# Dimer–tetramer crossover of a group V vapour: is it at $KP=2$ or at $KP=3/4$?

I am modelling the group V supply for the vapour-phase growth of a III–V layer. I treat the vapour as a mixture of dimers and tetramers, $\mathrm{V_2}+\mathrm{V_2}\rightleftharpoons\mathrm{V_4}$, with $K=p_4/p_2^2$ and total group V pressure $P=p_2+p_4$. When I look for the pressure at which one species takes over from the other, one argument gives me $KP=2$ and another gives $KP=3/4$. Which is right? How do the two partial pressures follow from $P$, and on which side of the crossover is phosphorus vapour at 900 K and 10 mbar?

---

## Answer

Both are right, because they answer different questions. At $KP=2$ the two kinds of molecule are equally numerous, and at $KP=3/4$ they hold equal shares of the atoms. The nine problems below derive both statements and apply them to a model of your phosphorus vapour.

**Premises and conventions.**

- The vapour is a homogeneous ideal gas mixture at a uniform temperature $T$. Condensation is excluded from the model.
- Every group V atom in the gas belongs to a dimer $\mathrm{V_2}$ or a tetramer $\mathrm{V_4}$, and these two species are in chemical equilibrium with each other.
- A carrier gas, if present, is inert. Its partial pressure is not counted in $P=p_2+p_4$.
- Reaction quantities refer to the association $\mathrm{V_2}+\mathrm{V_2}\to\mathrm{V_4}$, per mole of tetramer formed. Chemical potentials are molar, $R$ is the gas constant, and the standard pressure is $p^\circ=$ 1 bar.
- Italic $P$ is a pressure, and upright $\mathrm{P}$ is phosphorus.

### Problem 1. The equilibrium constant

*Show that $p_4/p_2^2$ is fixed by the temperature, and express it through the standard Gibbs energy of reaction.*

**Solution.** In an ideal mixture the chemical potential of species $i$ is

$$\mu_i=\mu_i^\circ(T)+RT\ln\frac{p_i}{p^\circ},\qquad i=2,4. \tag{1}$$

Forming $d\xi$ moles of tetramer consumes $2\,d\xi$ moles of dimer. At fixed temperature and overall pressure, the Gibbs energy therefore changes by $dG=(\mu_4-2\mu_2)\,d\xi$. Equilibrium requires the bracket to vanish. With $\Delta G^\circ=\mu_4^\circ-2\mu_2^\circ$, this condition reads

$$\Delta G^\circ+RT\ln\frac{p_4\,p^\circ}{p_2^2}=0,$$

so that

$$K\equiv\frac{p_4}{p_2^2}=\frac{1}{p^\circ}\exp\left(-\frac{\Delta G^\circ}{RT}\right). \tag{2}$$

The right-hand side is a function of temperature and contains neither $P$ nor the carrier pressure. The constant $K$ has the dimension of an inverse pressure, so $1/K$ sets the pressure scale of the problem. The dimensionless equilibrium constant is $Kp^\circ$.

### Problem 2. The partial pressures

*Find $p_2$ and $p_4$ for given $K$ and $P$, together with their forms at low and at high pressure.*

**Solution.** Inserting $p_4=Kp_2^2$ into $P=p_2+p_4$ gives $Kp_2^2+p_2-P=0$. Introduce the dimensionless variables

$$x=KP,\qquad y=Kp_2=\frac{p_4}{p_2}.$$

The second form of $y$ follows from (2) and identifies $y$ as the number of tetramers per dimer. The quadratic becomes

$$x=y+y^2. \tag{3}$$

The product of its two roots is $-x$, so one root is positive and the other negative. A partial pressure is positive, which selects $y=(\sqrt{1+4x}-1)/2$. Hence

$$\boxed{Kp_2=\frac{\sqrt{1+4KP}-1}{2}},\qquad Kp_4=\frac{\left(\sqrt{1+4KP}-1\right)^2}{4}. \tag{4}$$

Temperature and pressure enter the ratio $p_4/p_2$ through the single product $KP$, and the ratio rises monotonically with that product.

For $x\ll1$, expansion of the square root gives $y=x-x^2+\dots$, so

$$p_2=P\,(1-KP+\dots),\qquad p_4=KP^2\,(1-2KP+\dots).$$

The vapour tends to pure dimer, and the tetramer pressure vanishes as the square of $P$.

For the high-pressure side, two inequalities hold at every $x>0$. Equation (3) gives $y^2<x$, and $\sqrt{1+4x}>2\sqrt{x}$ gives $y>\sqrt{x}-1/2$. Together they bracket the dimer pressure:

$$\sqrt{KP}-\frac{1}{2}<Kp_2<\sqrt{KP}. \tag{5}$$

For $x\gg1$ the width of this interval is small compared with either end, so $p_2\simeq\sqrt{P/K}$ and $p_4\simeq P$. The dimer pressure keeps rising with $P$ while the dimer's share of the vapour falls.

### Problem 3. Counting molecules

*At what total pressure are the two partial pressures equal? How are the atoms divided there?*

**Solution.** In an ideal mixture the number of molecules of each species is proportional to its partial pressure. The fraction of group V molecules that are dimers is therefore

$$\phi=\frac{p_2}{P}=\frac{1}{1+y}=\frac{2}{1+\sqrt{1+4KP}}. \tag{6}$$

Equal partial pressures mean $y=1$, for which (3) gives $x=2$. The crossover by molecule count lies at

$$\boxed{P_{\rm mol}=\frac{2}{K}},\qquad p_2=p_4=\frac1K. \tag{7}$$

At this pressure there is one tetramer for each dimer. Of every six atoms, four are in a tetramer and two are in a dimer, so the dimers hold one third of the atoms.

### Problem 4. Counting atoms

*Find the fraction $\alpha$ of the atoms that is bound in dimers. At what pressure is it one half, and how wide is the transition?*

**Solution.** Weight each partial pressure with the number of atoms in the molecule:

$$\alpha=\frac{2p_2}{2p_2+4p_4}=\frac{1}{1+2y}.$$

The positive root of (3) satisfies $1+2y=\sqrt{1+4x}$, so

$$\alpha=\frac{1}{\sqrt{1+4KP}},\qquad KP=\frac{1-\alpha^2}{4\alpha^2}. \tag{8}$$

Each species carries half the atoms when $\alpha=1/2$. This requires $1+4KP=4$, so the crossover by atom count lies at

$$\boxed{KP_{\rm at}=\frac{3}{4}},\qquad Kp_2=\frac{1}{2},\qquad Kp_4=\frac{1}{4}. \tag{9}$$

There are now two dimers for each tetramer, and $\phi=2/3$. The ratio $P_{\rm mol}/P_{\rm at}=8/3$ does not contain $K$, so it is the same for every element and temperature that meet the premises.

Both $\phi$ and $\alpha$ fall monotonically with $KP$. The two crossovers therefore divide the pressure axis into three ranges:

| Range | Most molecules are | Most atoms are in |
|---|---|---|
| $KP<3/4$ | dimers | dimers |
| $3/4<KP<2$ | dimers | tetramers |
| $KP>2$ | tetramers | tetramers |

Define the width of the transition as the interval over which $\alpha$ falls from $9/10$ to $1/10$. By (8), its ends are $KP=$ 0.0586 and $KP=$ 24.8, a factor of 422 in pressure. Dilution with inert gas at fixed temperature and overall pressure lowers $P$, and so moves atoms from tetramers into dimers.

The dimers' share of the atoms, $\alpha$ from (8), lies below their share of the molecules, $\phi$ from (6), at every pressure, as the plot of both against $KP$ on a logarithmic axis shows. The curve for $\alpha$ therefore falls through one half first, at $KP=3/4$, and the curve for $\phi$ follows at $KP=2$. The interval between these two crossovers is narrow compared with the whole transition.

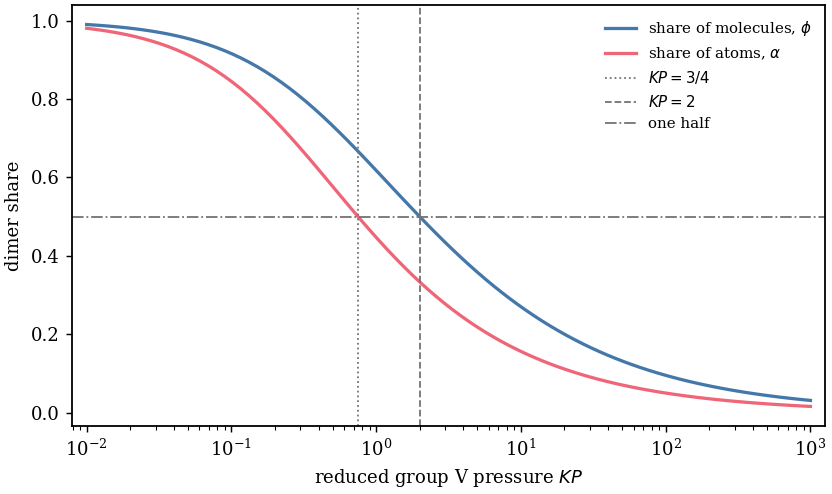

### Problem 5. Stability of the equilibrium

*For a vapour without carrier gas, write the Gibbs energy at fixed $T$ and $P$ as a function of $\alpha$. Show that (8) is its minimum.*

**Solution.** Let the vapour contain $n$ moles of atoms, and treat $\alpha$ as a free variable between 0 and 1. The amounts of the two species are $n_2=n\alpha/2$ and $n_4=n(1-\alpha)/4$, with sum $n(1+\alpha)/4$. Their partial pressures are then

$$p_2=\frac{2\alpha}{1+\alpha}\,P,\qquad p_4=\frac{1-\alpha}{1+\alpha}\,P.$$

Define $\mu^*=\mu_2^\circ-RT\ln(Kp^\circ)$. Equation (2) gives $\mu_4^\circ=2\mu_2^\circ-RT\ln(Kp^\circ)$, so (1) can be written as

$$\mu_2=\mu^*+RT\ln(Kp_2),\qquad \mu_4=2\mu^*+RT\ln(Kp_4).$$

Since $n_2+2n_4=n/2$, the Gibbs energy $G=n_2\mu_2+n_4\mu_4$ equals $n\mu^*/2+nRT\,g(\alpha)$, where

$$g(\alpha)=\frac{\alpha}{2}\ln\frac{2\alpha x}{1+\alpha}+\frac{1-\alpha}{4}\ln\frac{(1-\alpha)x}{1+\alpha}.$$

On differentiation, the two terms that come from the arguments of the logarithms are $\pm1/[2(1+\alpha)]$ and cancel. What remains is

$$g'(\alpha)=\frac14\ln\frac{4\alpha^2x}{1-\alpha^2},\qquad g''(\alpha)=\frac{1}{2\alpha(1-\alpha^2)}.$$

The first derivative vanishes when $4\alpha^2x=1-\alpha^2$, which is (8). The second derivative is positive throughout $0<\alpha<1$. The composition found in Problem 4 is therefore the unique minimum of $G$, and the equilibrium is stable against a shift of the reaction in either direction.

### Problem 6. The chemical potential of the atoms

*Find how $p_2$, $p_4$ and the chemical potential per mole of group V atoms respond to a change of $P$ at fixed temperature.*

**Solution.** Equation (3) gives $dx=(1+2y)\,dy$. At fixed $K$ it follows that

$$\frac{\partial\ln p_2}{\partial\ln P}=\frac{x}{y}\frac{dy}{dx}=\frac{1+y}{1+2y}=\frac{1+\alpha}{2}. \tag{10}$$

This local exponent falls from 1 in the dimer limit to $1/2$ in the tetramer limit. It passes through $3/4$ at $P_{\rm at}$ and through $2/3$ at $P_{\rm mol}$. Because $p_4=Kp_2^2$, the exponent of $p_4$ is twice as large, namely $1+\alpha$.

The equilibrium condition $\mu_4=2\mu_2$ gives an atom the same chemical potential in both species, $\mu_{\rm V}=\mu_2/2=\mu_4/4$. From (1) and (10),

$$\frac{\partial\mu_{\rm V}}{\partial\ln P}=\frac{1+\alpha}{4}\,RT=\frac{RT}{\bar\nu}. \tag{11}$$

Here $\bar\nu=n/(n_2+n_4)=4/(1+\alpha)$ is the mean number of atoms per group V molecule. A finite change of the total pressure, which takes the dimer pressure from $p_2$ to $p_2'$, changes the chemical potential by

$$\Delta\mu_{\rm V}=\frac{RT}{2}\ln\frac{p_2'}{p_2}. \tag{12}$$

For a III–V solid MV, define the driving force of growth as $\mu_{\rm M}+\mu_{\rm V}-\mu_{\rm MV}$. With $T$, $\mu_{\rm M}$ and $\mu_{\rm MV}$ held fixed, doubling $P$ raises it by $\tfrac12RT\ln2$ in the dimer limit and by $\tfrac14RT\ln2$ in the tetramer limit.

### Problem 7. A prescribed concentration of atoms

*Suppose that the molar concentration $C$ of group V atoms is prescribed instead of $P$. Locate both crossovers in terms of $\Pi=CRT$.*

**Solution.** The quantity $\Pi$ is the pressure that the atoms would exert as a monatomic ideal gas. Counting the atoms in both species gives $\Pi=2p_2+4p_4=\bar\nu P$, or

$$K\Pi=2y+4y^2.$$

This has the form of (3), with $K\Pi$ in place of $x$ and $2y$ in place of $y$. Its positive root gives

$$Kp_2=\frac{\sqrt{1+4\Pi K}-1}{4}.$$

Equal partial pressures, $y=1$, occur at $\Pi=6/K$. Equal shares of the atoms, $y=1/2$, occur at $\Pi=2/K$. The value $2/K$ thus marks equal numbers of molecules when it is a value of $P$, and equal shares of atoms when it is a value of $\Pi$.

### Problem 8. Crossing over by heating

*Take the standard enthalpy $\Delta H^\circ<0$ and the standard entropy $\Delta S^\circ$ of association to be independent of temperature. At fixed $P$, find the two crossover temperatures and the temperature coefficient of $p_2$.*

**Solution.** With $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ$, equation (2) becomes

$$\ln(Kp^\circ)=-\frac{\Delta H^\circ}{RT}+\frac{\Delta S^\circ}{R}. \tag{13}$$

Its derivative is $d\ln K/dT=\Delta H^\circ/(RT^2)$, which is negative. Heating at fixed $P$ therefore lowers $KP$ and raises both $\phi$ and $\alpha$.

Setting $K=x/P$ in (13) gives the temperature at which $KP$ takes a chosen value $x$:

$$T(x)=\frac{-\Delta H^\circ}{R\ln(xp^\circ/P)-\Delta S^\circ}. \tag{14}$$

This temperature exists when the denominator is positive. The crossover temperatures are $T_{\rm mol}=T(2)$ and $T_{\rm at}=T(3/4)$. In the difference of their reciprocals, the entropy and the pressure cancel:

$$\frac{1}{T_{\rm mol}}-\frac{1}{T_{\rm at}}=\frac{R\ln(8/3)}{-\Delta H^\circ}>0.$$

On heating, the dimers first become the majority of the molecules, and at a higher temperature they come to hold the majority of the atoms.

For the temperature coefficient, write $p_2=y/K$ and use $d\ln y/d\ln x=(1+\alpha)/2$ from (10). At fixed $P$ this gives $\partial\ln p_2/\partial\ln K=-(1-\alpha)/2$, and hence

$$\left(\frac{\partial\ln p_2}{\partial T}\right)_P=-\frac{1-\alpha}{2}\,\frac{\Delta H^\circ}{RT^2}. \tag{15}$$

In the tetramer limit, $p_2$ follows an Arrhenius law whose energy is half the dissociation enthalpy of the tetramer, $-\Delta H^\circ/2$. In the dimer limit this apparent energy tends to zero, because $p_2$ tends to the fixed value $P$.

### Problem 9. Phosphorus vapour at 900 K and 10 mbar

*Model the vapour by $2\,\mathrm{P_2}\rightleftharpoons\mathrm{P_4}$ with the assumed, temperature-independent parameters $\Delta H^\circ=$ −230 kJ/mol and $\Delta S^\circ=$ −150 J/(mol K). Find (a) the composition, (b) the crossover pressures, (c) the response to pressure and temperature, (d) the crossover temperatures and (e) the effect of changing the assumed enthalpy.*

**Solution.** The numbers below rest on the two assumed parameters, so they are results for this model vapour.

**(a) Composition.** At 900 K the standard Gibbs energy of association is $\Delta G^\circ=$ −95 kJ/mol. Equation (2) gives $Kp^\circ=$ 3.26 × 10⁵, that is, $K=$ 326 mbar⁻¹. At 10 mbar the controlling product is $KP=$ 3260, which is greater than 2. Equations (4), (6) and (8) then give:

| Species | Partial pressure (mbar) | Share of molecules (%) | Share of atoms (%) |
|---|---|---|---|
| $\mathrm{P_2}$ | 0.174 | 1.74 | 0.88 |
| $\mathrm{P_4}$ | 9.83 | 98.26 | 99.12 |

The high-pressure form $\sqrt{P/K}$ gives 0.175 mbar for the dimer. By (5), it exceeds the value from (4) by less than half of $1/K$, that is, by less than 0.00153 mbar.

**(b) Crossover pressures.** At this temperature the partial pressures are equal at $P_{\rm mol}=$ 0.00613 mbar. Each species carries half the atoms at $P_{\rm at}=$ 0.00230 mbar. Starting from 10 mbar, the group V pressure has to be lowered by a factor of 1630 to reach the first crossover and by a factor of 4350 to reach the second.

**(c) Response.** The mean molecule contains $\bar\nu=$ 3.97 atoms, and the exponent (10) is 0.504. Doubling $P$ raises the dimer pressure to 0.246 mbar. By (12), this raises $\mu_{\rm V}$ by 1.306 kJ/mol, compared with 1.297 kJ/mol in the tetramer limit. At fixed $P$, the temperature coefficient (15) of the dimer pressure is 0.0169 K⁻¹.

**(d) Crossover temperatures.** At 10 mbar, equation (14) gives $T_{\rm mol}=$ 1185 K and $T_{\rm at}=$ 1237 K. The dimers hold one tenth of the atoms at 1070 K and nine tenths at 1396 K. Equations (13), (6) and (8) give the course of the transition:

| $T$ (K) | $KP$ | Dimer share of molecules, $\phi$ | Dimer share of atoms, $\alpha$ |
|---|---|---|---|
| 900 | 3260 | 0.0174 | 0.00875 |
| 1050 | 40.4 | 0.145 | 0.0784 |
| 1200 | 1.50 | 0.548 | 0.378 |
| 1350 | 0.116 | 0.905 | 0.827 |
| 1500 | 0.0149 | 0.985 | 0.971 |

The row at 1200 K lies between the two crossovers. There most of the molecules are dimers, while most of the atoms are in tetramers.

**(e) Dependence on the assumed enthalpy.** Shift $\Delta H^\circ$ in either direction by an assumed $\delta=$ 10 kJ/mol at fixed $\Delta S^\circ$. By (13), $K$ at 900 K is multiplied or divided by $\exp(\delta/RT)=$ 3.81. The dimer share of the atoms becomes 0.449 % for the more strongly bound tetramer and 1.71 % for the more weakly bound one, and $KP$ stays above 2 in both cases. To bring the given state to equal partial pressures, the enthalpy would have to be $T[\Delta S^\circ-R\ln(2p^\circ/P)]=$ −175 kJ/mol.

With the parameters as first assumed, the model phosphorus vapour at 900 K and 10 mbar lies on the tetramer side of both crossovers. Its dimer pressure is 0.174 mbar, and $\mathrm{P_4}$ carries 99.1 % of the atoms.